# Counterpoise-corrected gradients and forces on ghost centres

Take a complex of two fragments, A and B, such as a hydrogen atom from a process plasma and a cluster that stands for a wafer surface. When the orbitals are expanded in functions centred on the atoms, the electrons of each fragment can lower their energy by using the functions of the other. This lowering, the basis-set superposition error, depends on where the atoms are, so it contributes to the forces. The counterpoise correction evaluates the lowering for each fragment and adds it back to the energy of the complex. Its gradient contains forces on centres that carry basis functions but no nucleus.

## 1. Premises and conventions

We use atomic units, with lengths in bohr and energies in hartree. The force that an energy $E$ exerts on centre $I$, at position $\mathbf R_I$, is written $\mathbf F_I[E]=-\nabla_I E$. The results hold under four premises.

1. The system is finite, with fixed point nuclei of charge $Z_I$ and nonrelativistic electrons, all treated explicitly. There is no external field.
2. The basis functions $\chi_\mu$ are real, linearly independent Gaussians. Each moves rigidly with one centre, which we write as $\mu\in I$. Exponents and contraction coefficients do not depend on the geometry.
3. Each energy is the lowest converged self-consistent-field (SCF) solution of unrestricted Hartree–Fock theory. Its orbital coefficients can be chosen as differentiable functions of the positions near the geometry considered.
4. The assignment of atoms to A and B is fixed, and so is the number of electrons of each spin in each fragment.

A **ghost centre** is a centre that keeps its basis functions but has $Z_I=0$ and contributes no electrons.

## 2. Five energies give five gradients

Let $E_X^Y$ be the energy of system $X$ in the basis of $Y$. Thus $E_A^{AB}$ is the energy of fragment A with the atoms of B turned into ghosts. The counterpoise-corrected energy is defined by

$$
E_{\mathrm{CP}}=E_{AB}^{AB}+\delta_A+\delta_B,\qquad
\delta_A=E_A^{A}-E_A^{AB},\qquad
\delta_B=E_B^{B}-E_B^{AB}. \tag{1}
$$

All five energies are evaluated with the centres at the positions they have in the complex. The basis of A is a subset of the basis of AB, so the variational principle gives $\delta_A\ge 0$, and likewise $\delta_B\ge 0$.

By premise 4, equation (1) is the same linear combination at every geometry. Differentiation is linear, so

$$
\mathbf F_I[E_{\mathrm{CP}}]=\mathbf F_I[E_{AB}^{AB}]
+\mathbf F_I[E_A^{A}]-\mathbf F_I[E_A^{AB}]
+\mathbf F_I[E_B^{B}]-\mathbf F_I[E_B^{AB}]. \tag{2}
$$

**The corrected gradient is the same combination of five gradients, each taken at the geometry of the complex.**

Consider an atom $I$ of fragment A. The energy $E_B^B$ does not contain $\mathbf R_I$, so its term is zero. The energy $E_B^{AB}$ does contain $\mathbf R_I$, because a ghost sits there. To evaluate that term we need the SCF gradient for a basis that moves.

## 3. The SCF gradient in a moving basis

### Step 1: write the energy

Expand each occupied orbital as $\psi_i=\sum_\mu c_{\mu i}\chi_\mu$, and collect its coefficients in a column $c_i$. The density matrix of spin $\sigma$ is $P^\sigma_{\mu\nu}=\sum_{i\in\sigma}c_{\mu i}c_{\nu i}$, and $P$ is the sum over both spins. The overlap matrix is $S_{\mu\nu}=\langle\chi_\mu|\chi_\nu\rangle$, and $h_{\mu\nu}$ is the matrix of the one-electron operator

$$
\hat h=-\tfrac12\nabla^2-\sum_J\frac{Z_J}{|\mathbf r-\mathbf R_J|}.
$$

Write $(\mu\nu|\lambda\kappa)$ for the Coulomb repulsion between the distributions $\chi_\mu\chi_\nu$ and $\chi_\lambda\chi_\kappa$. The Hartree–Fock energy is

$$
E=\sum_{\mu\nu}P_{\mu\nu}h_{\mu\nu}
+\tfrac12\sum_{\mu\nu\lambda\kappa}\Gamma_{\mu\nu\lambda\kappa}(\mu\nu|\lambda\kappa)+V_{\mathrm{nn}}, \tag{3}
$$

where

$$
\Gamma_{\mu\nu\lambda\kappa}=P_{\mu\nu}P_{\lambda\kappa}-\sum_\sigma P^\sigma_{\mu\lambda}P^\sigma_{\nu\kappa},
\qquad
V_{\mathrm{nn}}=\sum_{I<J}\frac{Z_IZ_J}{|\mathbf R_I-\mathbf R_J|}.
$$

The derivative of $E$ with respect to $P^\sigma_{\mu\nu}$ is the matrix of the Fock operator $\hat f^\sigma$:

$$
f^\sigma_{\mu\nu}=h_{\mu\nu}+\sum_{\lambda\kappa}\left[P_{\lambda\kappa}(\mu\nu|\lambda\kappa)-P^\sigma_{\lambda\kappa}(\mu\lambda|\nu\kappa)\right].
$$

At convergence, $E$ is stationary among orthonormal orbitals. A constant rotation among the occupied orbitals of each spin brings this condition, at the geometry considered, to the form

$$
f^\sigma c_i=\varepsilon_i S c_i,\qquad c_i^{\mathsf T}Sc_i=1. \tag{4}
$$

Here $\varepsilon_i$ is the orbital energy and $\sigma$ is the spin of orbital $i$.

### Step 2: eliminate the response of the coefficients

Let $\xi$ be one Cartesian coordinate of one centre. Changing $\xi$ changes both the integrals and the coefficients. By the chain rule and equation (4), the coefficients contribute to $\partial_\xi E$ the amount

$$
2\sum_i(\partial_\xi c_i)^{\mathsf T}f^\sigma c_i
=2\sum_i\varepsilon_i(\partial_\xi c_i)^{\mathsf T}Sc_i .
$$

The normalisation holds at every geometry, so its derivative vanishes:

$$
2(\partial_\xi c_i)^{\mathsf T}Sc_i=-c_i^{\mathsf T}(\partial_\xi S)c_i .
$$

Substitution removes the unknown derivatives $\partial_\xi c_i$. With the energy-weighted density matrix $W_{\mu\nu}=\sum_i\varepsilon_ic_{\mu i}c_{\nu i}$, the gradient becomes

$$
\partial_\xi E=\sum_{\mu\nu}\left(P_{\mu\nu}\,\partial_\xi h_{\mu\nu}-W_{\mu\nu}\,\partial_\xi S_{\mu\nu}\right)
+\tfrac12\sum_{\mu\nu\lambda\kappa}\Gamma_{\mu\nu\lambda\kappa}\,\partial_\xi(\mu\nu|\lambda\kappa)
+\partial_\xi V_{\mathrm{nn}}. \tag{5}
$$

Each of the five gradients in equation (2) is therefore fixed by its own converged orbitals and by derivatives of integrals.

### Step 3: separate the nucleus from its functions

The position $\mathbf R_I$ enters equation (5) in two ways. First, it locates a charge in $\hat h$ and in $V_{\mathrm{nn}}$. Differentiating these at fixed basis functions gives the **Hellmann–Feynman force**, labelled HF:

$$
\mathbf F_I^{\mathrm{HF}}=Z_I\left[\int\rho(\mathbf r)\frac{\mathbf r-\mathbf R_I}{|\mathbf r-\mathbf R_I|^3}\,d^3r
+\sum_{J\ne I}Z_J\frac{\mathbf R_I-\mathbf R_J}{|\mathbf R_I-\mathbf R_J|^3}\right], \tag{6}
$$

where $\rho=\sum_{\mu\nu}P_{\mu\nu}\chi_\mu\chi_\nu$ is the electron density.

Second, $\mathbf R_I$ locates the functions $\mu\in I$. By premise 2 these obey $\nabla_I\chi_\mu=-\nabla\chi_\mu$, where $\nabla$ acts on the electron coordinate. The matrices $P$ and $W$ are symmetric, so the two functions in a one-electron integral give equal contributions. The four functions in a two-electron integral also contribute equally, because $\Gamma$ and the integrals share the symmetries

$$
\Gamma_{\mu\nu\lambda\kappa}=\Gamma_{\nu\mu\kappa\lambda}=\Gamma_{\lambda\kappa\mu\nu}.
$$

We may therefore differentiate the first function in each integral and multiply by 2 or 4. The minus sign in $\nabla_I\chi_\mu$ cancels the one in the definition of force, leaving the **Pulay force**

$$
\mathbf F_I^{\mathrm P}=2\sum_{\mu\in I}\sum_\nu\Big[P_{\mu\nu}\langle\nabla\chi_\mu|\hat h|\chi_\nu\rangle
-W_{\mu\nu}\langle\nabla\chi_\mu|\chi_\nu\rangle
+\sum_{\lambda\kappa}\Gamma_{\mu\nu\lambda\kappa}(\nabla\mu\,\nu|\lambda\kappa)\Big].
$$

The first and third terms assemble the Fock operator. Inserting the definitions of $P^\sigma$ and $W$ then gives

$$
\mathbf F_I^{\mathrm P}=2\sum_i\sum_{\mu\in I}c_{\mu i}\,
\langle\nabla\chi_\mu|\hat f^\sigma-\varepsilon_i|\psi_i\rangle,
\qquad
\mathbf F_I=\mathbf F_I^{\mathrm{HF}}+\mathbf F_I^{\mathrm P}. \tag{7}
$$

## 4. The force on a ghost is pure Pulay

Equation (6) is proportional to $Z_I$, whereas equation (7) has no such prefactor. Setting $Z_I=0$ yields

$$
\mathbf F_I=\mathbf F_I^{\mathrm P}\qquad\text{for a ghost centre } I. \tag{8}
$$

To interpret this force, note that equation (4) makes the residual $(\hat f^\sigma-\varepsilon_i)\psi_i$ orthogonal to every basis function. Any part of $\nabla\chi_\mu$ that lies in the span of the basis therefore drops out of equation (7). The ghost force measures the overlap of the residual with the remaining part, which is the new function that a small displacement of the ghost makes available. It vanishes if the residuals vanish, if the basis spans the derivatives of the ghost functions, or if those functions have zero coefficients in all occupied orbitals.

## 5. The sum rule

Shift every centre, real or ghost, by the same vector $\mathbf b$. By premises 1 and 2, the substitution $\mathbf r\to\mathbf r+\mathbf b$ restores every integral in equation (3), and the overlap matrix, to its original value. The nuclear repulsion is also unchanged. The SCF problem is thus the same, and so is its energy.

Differentiating this invariance with respect to $\mathbf b$ gives $\sum_I\mathbf F_I=0$, with the sum taken over all centres. Splitting the sum gives

$$
\sum_{I\,\mathrm{ghost}}\mathbf F_I^{\mathrm P}
=-\sum_{I\,\mathrm{real}}\left(\mathbf F_I^{\mathrm{HF}}+\mathbf F_I^{\mathrm P}\right). \tag{9}
$$

**The ghost forces sum to minus the total force on the real atoms.** In the three calculations without ghosts, the forces on the real atoms sum to zero.

The sum rule determines the net correction to the force on a fragment. Define the total ghost forces on the sites of A and of B:

$$
\mathbf G_A=\sum_{I\in A}\mathbf F_I[E_B^{AB}],\qquad
\mathbf G_B=\sum_{I\in B}\mathbf F_I[E_A^{AB}].
$$

Now sum equation (2) over the atoms of B. The energy $E_A^A$ does not depend on their positions, and the forces from $E_B^B$ sum to zero. By equation (9), the forces from $E_B^{AB}$ sum to $-\mathbf G_A$. Hence

$$
\sum_{I\in B}\mathbf F_I[E_{\mathrm{CP}}]=\sum_{I\in B}\mathbf F_I[E_{AB}^{AB}]+\mathbf G_A-\mathbf G_B. \tag{10}
$$

Exchanging the labels gives the opposite correction for A, so the corrected forces on the whole complex sum to zero. If the forces on ghost centres were discarded, B would receive the correction $\mathbf G_A$ and A the correction $\mathbf G_B$. The complex would then be left with a spurious net force $\mathbf G_A+\mathbf G_B$.

## 6. A hydrogen atom with a ghost s Gaussian

### The integrals

Let fragment A be a hydrogen atom described by one normalised s Gaussian $g_1$, and put a second one, $g_2$, on a ghost centre:

$$
g_k(\mathbf r)=\left(\frac{2a}{\pi}\right)^{3/4}e^{-a|\mathbf r-\mathbf r_k|^2},\qquad k=1,2.
$$

The common exponent $a$ is an assumed parameter of this model. All centres lie on the $z$ axis. To separate the force contributions, we give the nucleus the coordinate $z_N$ and the functions the coordinates $z_1$ and $z_2$. After differentiating, we set $z_N=z_1=0$ and $z_2=R>0$.

With $d=z_2-z_1$, completing the square shows that $g_1g_2$ equals the overlap $s=e^{-ad^2/2}$ times the normalised distribution $n(r)=(2a/\pi)^{3/2}e^{-2ar^2}$, centred at the midpoint. By the shell theorem, the potential of this distribution at distance $x$ from its centre is

$$
u(x)=\frac{4\pi}{x}\int_0^x n\,r^2\,dr+4\pi\int_x^\infty n\,r\,dr=\frac{\operatorname{erf}(\sqrt{2a}\,x)}{x}.
$$

The last expression is even in $x$, so $u'(0)=0$. Its limit at the origin and its derivative are

$$
u(0)=2\sqrt{\frac{2a}{\pi}},\qquad u'(x)=\frac{u(0)\,e^{-2ax^2}-u(x)}{x}.
$$

For the kinetic energy, direct differentiation gives $-\tfrac12\nabla^2g_1=(3a-2a^2|\mathbf r-\mathbf r_1|^2)g_1$. The mean of $|\mathbf r-\mathbf r_1|^2$ over the midpoint distribution is $3/(4a)+d^2/4$. The off-diagonal kinetic integral is therefore $s(3a-a^2d^2)/2$, and $d=0$ gives the diagonal value $3a/2$. Adding the nuclear attraction,

$$
h_{kk}=\frac{3a}{2}-u(z_k-z_N),\qquad
h_{12}=s\left[\frac{3a-a^2d^2}{2}-u\!\left(\frac{z_1+z_2}{2}-z_N\right)\right]. \tag{11}
$$

### The energy and the orbital

For one electron, the two products in $\Gamma$ cancel. Equation (4) reduces to $hc=ESc$, with orbital $\psi=c_1g_1+c_2g_2$ and $W=EP$. Setting the determinant of $h-ES$ to zero gives

$$
(1-s^2)E^2-pE+q=0,\qquad p=h_{11}+h_{22}-2sh_{12},\qquad q=h_{11}h_{22}-h_{12}^2 .
$$

The lower root is the energy of the atom in the presence of the ghost:

$$
E_A^{AB}=E=\frac{p-\sqrt{p^2-4(1-s^2)q}}{2(1-s^2)}. \tag{12}
$$

Without the ghost the energy is $E_A^A=h_{11}$, so the superposition error is $\delta=h_{11}-E$. Provided $h_{12}\ne Es$, the first row of the eigenvalue equation and the normalisation give

$$
t=\frac{c_2}{c_1}=\frac{E-h_{11}}{h_{12}-Es},\qquad c_1=\frac{1}{\sqrt{1+2ts+t^2}}.
$$

### The three forces

Because $u'(0)=0$, all first derivatives of $h_{11}$ vanish. Equation (5) becomes

$$
\partial_\xi E=c_2^2\,\partial_\xi h_{22}+2c_1c_2\left(\partial_\xi h_{12}-E\,\partial_\xi s\right).
$$

The required derivatives follow from equation (11) and the expression for $s$.

| Coordinate $\xi$ | $\partial_\xi h_{22}$ | $\partial_\xi h_{12}$ | $\partial_\xi s$ |
|---|---|---|---|
| $z_N$, nucleus | $u'(R)$ | $s\,u'(R/2)$ | $0$ |
| $z_1$, real function | $0$ | $aRh_{12}+s\left[a^2R-\tfrac12u'(R/2)\right]$ | $aRs$ |
| $z_2$, ghost function | $-u'(R)$ | $-aRh_{12}-s\left[a^2R+\tfrac12u'(R/2)\right]$ | $-aRs$ |

Abbreviate $K=aR(h_{12}-Es)+a^2Rs$, and count forces as positive in the direction from the atom to the ghost. The three rows give, in order, the Hellmann–Feynman force on the nucleus, the Pulay force on the real function and the force on the ghost:

$$
\begin{aligned}
F_A^{\mathrm{HF}}&=-c_2^2\,u'(R)-2c_1c_2\,s\,u'(R/2),\\
F_A^{\mathrm P}&=-2c_1c_2K+c_1c_2\,s\,u'(R/2),\\
F_G&=c_2^2\,u'(R)+2c_1c_2K+c_1c_2\,s\,u'(R/2).
\end{aligned} \tag{13}
$$

The terms in $u'(R)$, in $K$ and in $u'(R/2)$ each cancel in the sum. Thus $F_G=-(F_A^{\mathrm{HF}}+F_A^{\mathrm P})$, which is equation (9) for this model. Since $h_{11}$ is independent of $R$, we also have $F_G=-dE/dR=d\delta/dR$.

Finally, let fragment B be a second hydrogen atom at $z=R$ with the same Gaussian. Mirror symmetry gives $\delta_A=\delta_B=\delta$ and, for the $z$ components, $G_B=-G_A=F_G$. By equations (1) and (10), the corrections to the energy and to the force on B are

$$
\Delta E=2\delta,\qquad \Delta F_B=-2F_G. \tag{14}
$$

Discarding the ghost forces would lose half of $\Delta F_B$. Because $G_A+G_B=0$ for this symmetric pair, a check of the net force on the complex would not reveal the loss.

## 7. Numerical illustration

Take the assumed exponent $a$ = 0.3 bohr$^{-2}$, so that all values below belong to this two-function model. Without the ghost, the atom has energy $h_{11}$ = -0.42404 hartree. The table evaluates equations (12) and (13) at two distances. Its last row is the central difference $-[E(R+\eta)-E(R-\eta)]/(2\eta)$ with step $\eta$ = 0.001 bohr, which uses no gradient formula.

| Quantity | $R$ = 2 bohr (1.06 Å) | $R$ = 4 bohr (2.12 Å) |
|---|---|---|
| Overlap $s$ | 0.5488 | 0.0907 |
| Coefficient $c_1$ | 0.9753 | 0.9946 |
| Coefficient $c_2$ | 0.0438 | 0.0476 |
| Energy $E$ (hartree) | -0.42482 | -0.42547 |
| Superposition error $\delta$ (meV) | 21.4 | 39.1 |
| $F_A^{\mathrm{HF}}$ (meV/Å) | 615.91 | 97.14 |
| $F_A^{\mathrm P}$ (meV/Å) | -686.03 | -28.85 |
| Total on the real atom (meV/Å) | -70.13 | 68.29 |
| Ghost force $F_G$ (meV/Å) | 70.13 | -68.29 |
| Central difference (meV/Å) | 70.13 | -68.29 |

At both distances the ghost force matches the central difference and balances the total force on the real atom. The Hellmann–Feynman force points towards the ghost in both cases. At the shorter distance the Pulay force on the real function is opposite to it and larger in magnitude, so the Hellmann–Feynman term taken alone has the wrong sign for the force on the atom.

For the pair of hydrogen atoms, equation (14) gives $\Delta F_B$ = -140.3 meV/Å at 2 bohr, which pulls the atoms together. At 4 bohr it gives 136.6 meV/Å, which pushes them apart. The energy correction is positive at both distances, so its sign does not determine the sign of the force correction. Between them the ghost force passes through zero at $R$ = 3.20 bohr, where the counterpoise correction raises the energy of the pair by 114 meV and leaves the forces unchanged.

The plot below shows the three forces of equation (13) and the total on the real atom as functions of $R$, for $a$ = 0.3 bohr$^{-2}$. At short distances $F_A^{\mathrm{HF}}$ and $F_A^{\mathrm P}$ are large and nearly cancel, and at every distance their sum is the mirror image of $F_G$, as the sum rule requires. The cancellation is complete at $R$ = 3.20 bohr, where the superposition error is largest and the ghost force turns from positive to negative.

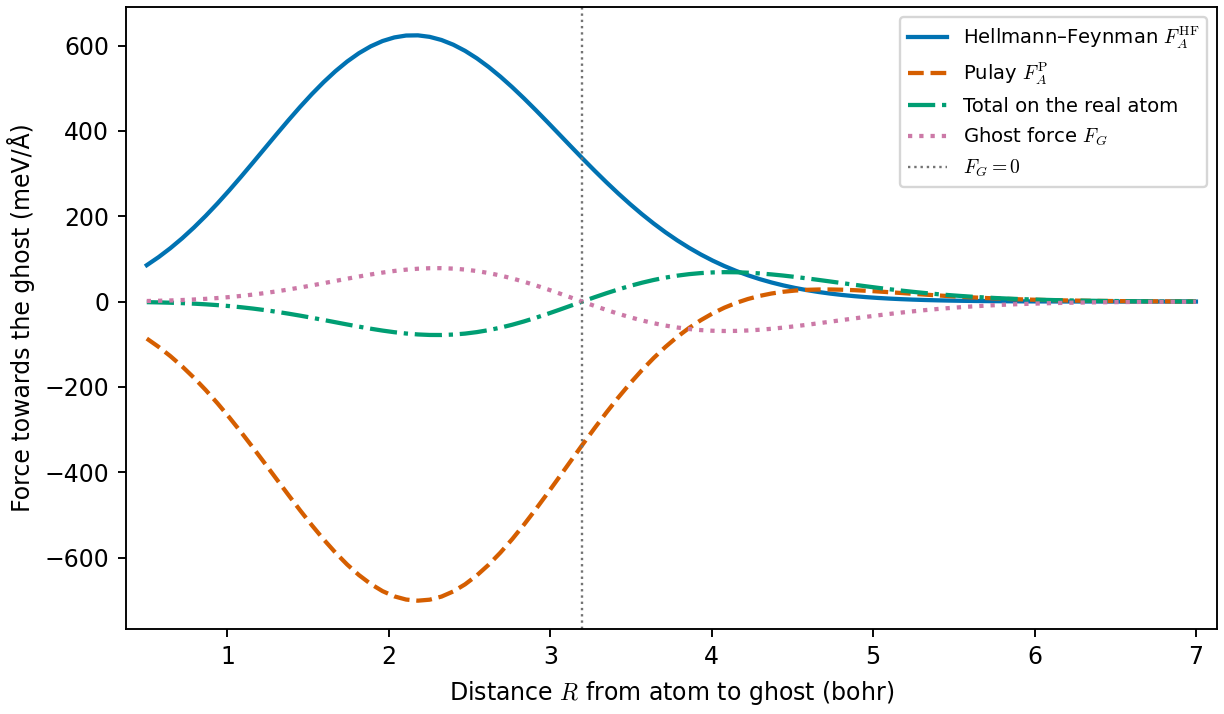

